# Nine-line host-isotope fine structure of a tetrahedral local mode

**Conventions.** An impurity of mass $m$ sits at the origin with four nearest neighbours along the unit vectors

$$n_1=\tfrac{1}{\sqrt3}(1,1,1),\quad n_2=\tfrac{1}{\sqrt3}(1,-1,-1),\quad n_3=\tfrac{1}{\sqrt3}(-1,1,-1),\quad n_4=\tfrac{1}{\sqrt3}(-1,-1,1).$$

Vectors are columns, and $P_i=n_in_i^T$ projects on bond $i$. The symbol $1$ also denotes the $3\times3$ unit matrix.

Premises:

- The vibrations are harmonic, and the force constants have $T_d$ symmetry and do not depend on isotope.
- The local mode is a triplet that transforms like a vector (species $T_2$), and the impurity moves in it. No other mode has its frequency.
- Each neighbour has mass $M$ (light) or $M+\Delta M$ (heavy), with $\Delta M>0$. All other masses are fixed.
- A neighbour is heavy with probability $x$, independently of the others.

The angular frequency is $\omega$, the wavenumber is $\nu=\omega/(2\pi c)$, and the subscript 0 marks the defect with four light neighbours.

## Problem 1. Bond sums

Let $k$ neighbours be heavy. Find the eigenvalues $\lambda$ of $S_k=\sum_{\text{heavy}}P_i$.

**Solution.** The bond vectors satisfy $n_i\cdot n_j=-1/3$ for $i\neq j$. Adding the four projectors gives

$$\sum_{i=1}^4P_i=\tfrac43\,1 .$$

- $k=0$: $S_0=0$, so $\lambda=0$ three times.
- $k=1$: $S_1$ is a projector on one direction, so $\lambda=1,0,0$.
- $k=2$: take bonds 1 and 2. Then $S_2(n_1\pm n_2)=(1\mp\tfrac13)(n_1\pm n_2)$, while $n_1\times n_2$ is sent to zero. Hence $\lambda=\tfrac43,\tfrac23,0$.
- $k=3$: with bond $j$ light, $S_3=\tfrac43\,1-P_j$. Hence $\lambda=\tfrac43,\tfrac43,\tfrac13$.
- $k=4$: $S_4=\tfrac43\,1$, so $\lambda=\tfrac43$ three times.

$T_d$ permutes the four bonds in all 24 ways, so the eigenvalues depend on $k$ and not on which bonds are chosen.

Counting distinct levels within each $k$ gives $1+2+3+2+1=9$. The values of $\lambda$ alone number five: $0,\tfrac13,\tfrac23,1,\tfrac43$. Whether levels with equal $\lambda$ and different $k$ coincide depends on how the neighbours move.

## Problem 2. Neighbour motion allowed by symmetry

In the all-light defect, let the impurity displacement be a unit vector $e$. Find the form of the displacement $u_i=A_ie$ of neighbour $i$, and compute $A_i^TA_i$.

**Solution.** The operations of $T_d$ that keep bond 1 fixed are the six permutations of the coordinates $x,y,z$. The triplet transforms like a vector, so $A_1$ must commute with all six. This makes its three diagonal entries equal and its six off-diagonal entries equal:

$$A_1=p\,1+q\,J,\qquad J=3P_1,$$

where every entry of $J$ is 1. With $b=p$ and $a=p+3q$,

$$A_1=aP_1+b(1-P_1).$$

The remaining operations of $T_d$ carry this to the other bonds, with the same $a$ and $b$. Thus $a$ is the radial and $b$ the transverse amplitude per unit impurity displacement.

Since $P_i^2=P_i$ and $P_i(1-P_i)=0$,

$$A_i^TA_i=b^2\,1+(a^2-b^2)P_i .$$

Purely radial neighbour motion is the case $b=0$.

## Problem 3. First-order mass perturbation

Find the three frequencies for a given set of heavy neighbours, to first order in $\Delta M$.

**Solution.** Collect the displacements of all atoms in one column $u$. The force-constant matrix is $\mathsf K$ and the all-light mass matrix is $\mathsf M_0$. The unperturbed triplet is $u=Ue$, where $U$ has three columns, and

$$\mathsf KU=\omega_0^2\mathsf M_0U,\qquad U^T\mathsf M_0U=N\,1 .$$

The second relation holds because a matrix that commutes with the irreducible vector representation is a multiple of the unit matrix. $N$ is the modal mass for unit impurity displacement.

With heavy neighbours, $\mathsf Ku=\omega^2(\mathsf M_0+\delta\mathsf M)u$. Write $u=Ue+v$, where $v$ is of first order and $U^T\mathsf M_0v=0$. Multiplication by $U^T$ from the left gives

$$(\omega_0^2-\omega^2)Ne=\omega^2U^T\delta\mathsf M\,(Ue+v).$$

Keeping first-order terms,

$$-\frac{\delta(\omega^2)}{\omega_0^2}\,e=\frac{1}{N}U^T\delta\mathsf M\,U\,e
=\frac{\Delta M}{N}\sum_{\text{heavy}}A_i^TA_i\,e .$$

Problem 2 turns the sum into $kb^2\,1+(a^2-b^2)S_k$. For $a\neq0$ define $\rho=b^2/a^2$. With $\delta(\omega^2)=2\omega_0\,\delta\omega$ to this order,

$$\boxed{\nu_0-\nu=D\,s,\qquad D=\frac{\nu_0\,\Delta M\,a^2}{2N},\qquad s=k\rho+(1-\rho)\lambda .}$$

Heavy neighbours lower the frequency. The eigenvectors of $S_k$ are the polarisation directions of the split modes.

## Problem 4. Nine lines

List the values of $s$, and find a range of $\rho$ in which all nine differ.

**Solution.** Insert the eigenvalues of Problem 1. The degeneracy is $g$.

| line | $k$ | $\lambda$ | $g$ | $s$ |
|---|---|---|---|---|
| 1 | 0 | $0$ | 3 | $0$ |
| 2 | 1 | $0$ | 2 | $\rho$ |
| 3 | 2 | $0$ | 1 | $2\rho$ |
| 4 | 3 | $1/3$ | 1 | $1/3+8\rho/3$ |
| 5 | 2 | $2/3$ | 1 | $2/3+4\rho/3$ |
| 6 | 1 | $1$ | 1 | $1$ |
| 7 | 2 | $4/3$ | 1 | $4/3+2\rho/3$ |
| 8 | 3 | $4/3$ | 2 | $4/3+5\rho/3$ |
| 9 | 4 | $4/3$ | 3 | $4/3+8\rho/3$ |

The eight successive separations are

$$\rho,\quad \rho,\quad \tfrac13+\tfrac{2\rho}3,\quad \tfrac13-\tfrac{4\rho}3,\quad \tfrac13-\tfrac{4\rho}3,\quad \tfrac13+\tfrac{2\rho}3,\quad \rho,\quad \rho .$$

All are positive for $0<\rho<1/4$. The mode then has nine lines, in the order of the table.

At $\rho=0$ lines 1, 2 and 3 merge, and so do lines 7, 8 and 9. Radial neighbour motion therefore gives five positions. The transverse amplitude separates each merged group into three lines. At $\rho=1/4$ lines 4, 5 and 6 meet at $s=1$.

The separation in $s$ between successive lines is plotted against $\rho$ from 0 to $1/4$; the eight separations fall on three curves. One curve reaches zero at each end of the range, where lines merge. The smallest separation is greatest at the crossing $\rho=1/7$: below it the lines within the groups 1–3 and 7–9 are closest, above it those within the group 4–6.

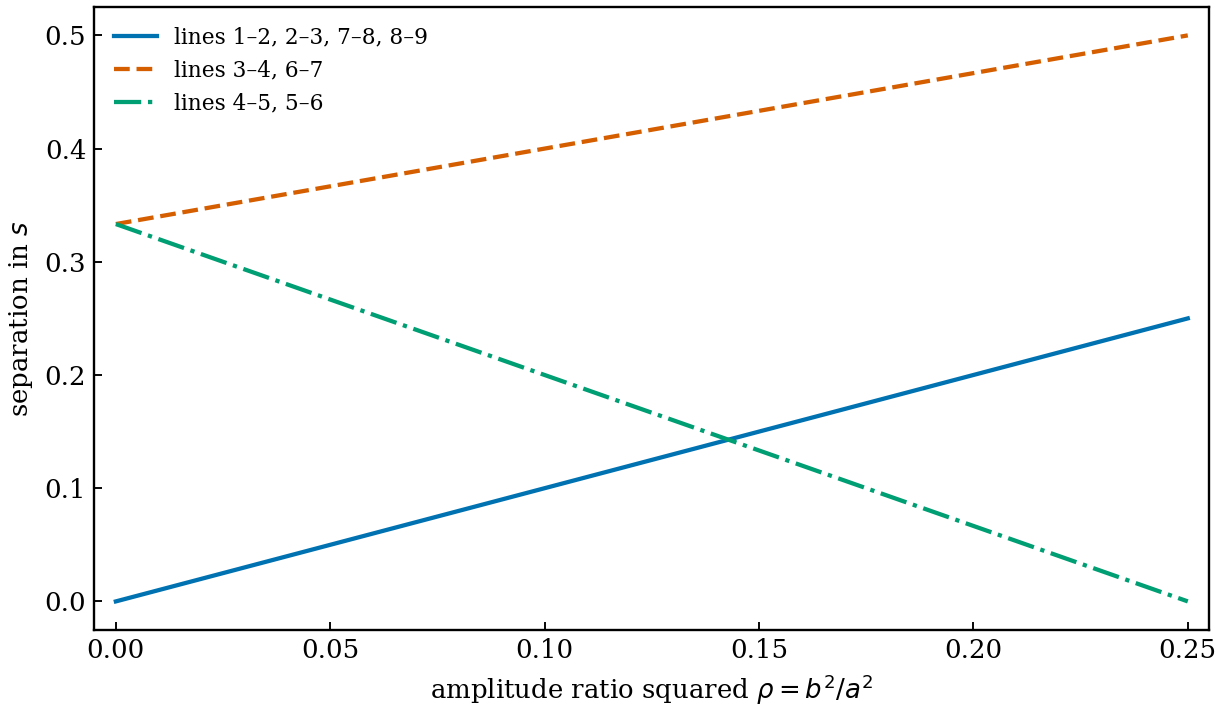

## Problem 5. Weights

Find the share of each line in the integrated infrared absorption. Take the dipole moment as linear in the displacements, with $T_d$ symmetry and no dependence on isotope, and work to zeroth order in $\Delta M$.

**Solution.** By symmetry the dipole of the triplet is parallel to $e$, with one common factor. For light polarised along the unit vector $\epsilon$, a mode with direction $e$ absorbs in proportion to $(\epsilon\cdot e)^2$. A level with eigenprojector $\Pi$ absorbs in proportion to $\epsilon^T\Pi\,\epsilon$.

At fixed $k$ all choices of heavy bonds are equally probable, and $T_d$ maps them into each other. The average of $\Pi$ over these choices commutes with the vector representation, so it is a multiple of the unit matrix. Its trace is $g$, which makes it $(g/3)\,1$. The polarisation drops out, and

$$\boxed{w=\frac g3\binom4k x^k(1-x)^{4-k}.}$$

For each $k$ the degeneracies add to 3, so the weights add to 1.

## Problem 6. Mean and variance

Find the weighted mean and variance of $s$ without summing over the lines.

**Solution.** Let $\xi_i=1$ for a heavy neighbour and $0$ for a light one. The values of $s$ are the eigenvalues of

$$T=\sum_{i=1}^4\xi_iB_i,\qquad B_i=\rho\,1+(1-\rho)P_i .$$

The weights of Problem 5 give each of the three eigenvalues the factor $1/3$. Weighted moments of $s$ are thus expectation values of traces divided by 3.

The expectation of $T$ is

$$\langle T\rangle=x\sum_iB_i=\tfrac43x(1+2\rho)\,1,
\qquad\text{so}\qquad \bar s=\tfrac43x(1+2\rho).$$

The occupations are independent with variance $x(1-x)$, so the cross terms between different bonds vanish in

$$\operatorname{var}s=\tfrac13\big\langle\operatorname{tr}(T-\bar s\,1)^2\big\rangle
=\tfrac13x(1-x)\sum_i\operatorname{tr}B_i^2 .$$

$B_i$ has eigenvalues $1,\rho,\rho$. Hence

$$\operatorname{var}s=\tfrac43x(1-x)(1+2\rho^2).$$

## Problem 7. A cluster that fixes the amplitudes

Join the impurity to each neighbour by a bond with radial stiffness $f$ and transverse stiffness $t$, where $0<t<f$. Tie each neighbour to a fixed surrounding by an isotropic stiffness $h>0$. Find $a$, $b$, $N$ and the equation for the local mode.

**Solution.** The bond matrix is $F_i=fP_i+t(1-P_i)$. For all-light neighbours and impurity displacement $e$, the equations of motion are

$$M\omega^2u_i=F_i(u_i-e)+hu_i,\qquad
m\omega^2e=\sum_iF_i(e-u_i).$$

Put $Z=M\omega^2$. The radial and transverse parts of the first equation give

$$a=\frac{f}{f+h-Z},\qquad b=\frac{t}{t+h-Z}.$$

With $\sum_iP_i=\tfrac43\,1$ and $\sum_i(1-P_i)=\tfrac83\,1$, the second equation becomes

$$\frac mM Z=\tfrac43f(1-a)+\tfrac83t(1-b).$$

Consider $Z>f+h$. The left side minus the right side increases with $Z$, from $-\infty$ at the pole $Z=f+h$ to $+\infty$. There is one root in this range, and it is the local mode. If the impurity is at rest, each neighbour vibrates with $Z=f+h$ or $Z=t+h$, so such modes lie below the root.

At the root $a$ and $b$ are negative, so the neighbours move against the impurity. Their ratio obeys

$$0<\frac ba=\frac tf\,\frac{Z-f-h}{Z-t-h}<\frac tf .$$

Hence $0<\rho<(t/f)^2$, and $t\le f/2$ is sufficient for nine distinct first-order lines.

The modal mass follows from $\sum_iA_i^TA_i=\tfrac43(a^2+2b^2)\,1$:

$$N=m+\tfrac43M(a^2+2b^2).$$

## Problem 8. Silicon acceptors on the arsenic site in GaAs

A silicon atom on an arsenic site has four gallium neighbours. Find the fine structure of its local mode in the cluster model.

**Data.** The masses are 27.977 amu for $^{28}$Si, 68.926 amu for $^{69}$Ga and 70.925 amu for $^{71}$Ga. The model assumes a heavy fraction $x=$ 0.4 and stiffnesses $f=$ 100 N/m, $t=$ 30 N/m and $h=$ 150 N/m. The frequencies and splittings below are results of this model.

**Solution.** The root of the mode equation is $Z/f=$ 6.26. It gives

- $\nu_0=$ 392.7 cm$^{-1}$,
- $a=$ −0.266 and $b=$ −0.0672,
- $\rho=$ 0.0640,
- $N=$ 35.3 amu,
- $D=$ 0.786 cm$^{-1}$.

The model frequency lies above the compiled LO frequency of GaAs, 293 cm$^{-1}$ (Peng Han 2011). The ratio $\rho$ lies between 0 and $1/4$, so Problem 4 gives nine lines.

As a check on the first-order formula, the 15 equations of motion of the cluster were also diagonalised with the full mass difference. Both results for the lowering $\nu_0-\nu$ stand in the table, in cm$^{-1}$.

| line | heavy Ga | weight | first order | diagonalised |
|---|---|---|---|---|
| 1 | 0 | 0.130 | 0 | 0 |
| 2 | 1 | 0.230 | 0.0503 | 0.0483 |
| 3 | 2 | 0.115 | 0.101 | 0.0967 |
| 4 | 3 | 0.0512 | 0.396 | 0.380 |
| 5 | 2 | 0.115 | 0.591 | 0.568 |
| 6 | 1 | 0.115 | 0.786 | 0.756 |
| 7 | 2 | 0.115 | 1.08 | 1.04 |
| 8 | 3 | 0.102 | 1.13 | 1.09 |
| 9 | 4 | 0.0256 | 1.18 | 1.14 |

For each shifted line the two results agree to within 1/10.

In first order the smallest separation is $\rho D=$ 0.0503 cm$^{-1}$. It occurs inside the groups 1–3 and 7–9. The smallest separation outside these groups is $D(1-4\rho)/3=$ 0.195 cm$^{-1}$. A spectrum that resolves the second separation but not the first shows five features, with weights

- lines 1–3: 0.475,
- line 4: 0.0512,
- line 5: 0.115,
- line 6: 0.115,
- lines 7–9: 0.243.

The formulas of Problem 6 give a mean lowering of 0.473 cm$^{-1}$ and a standard deviation of 0.446 cm$^{-1}$ for the whole pattern.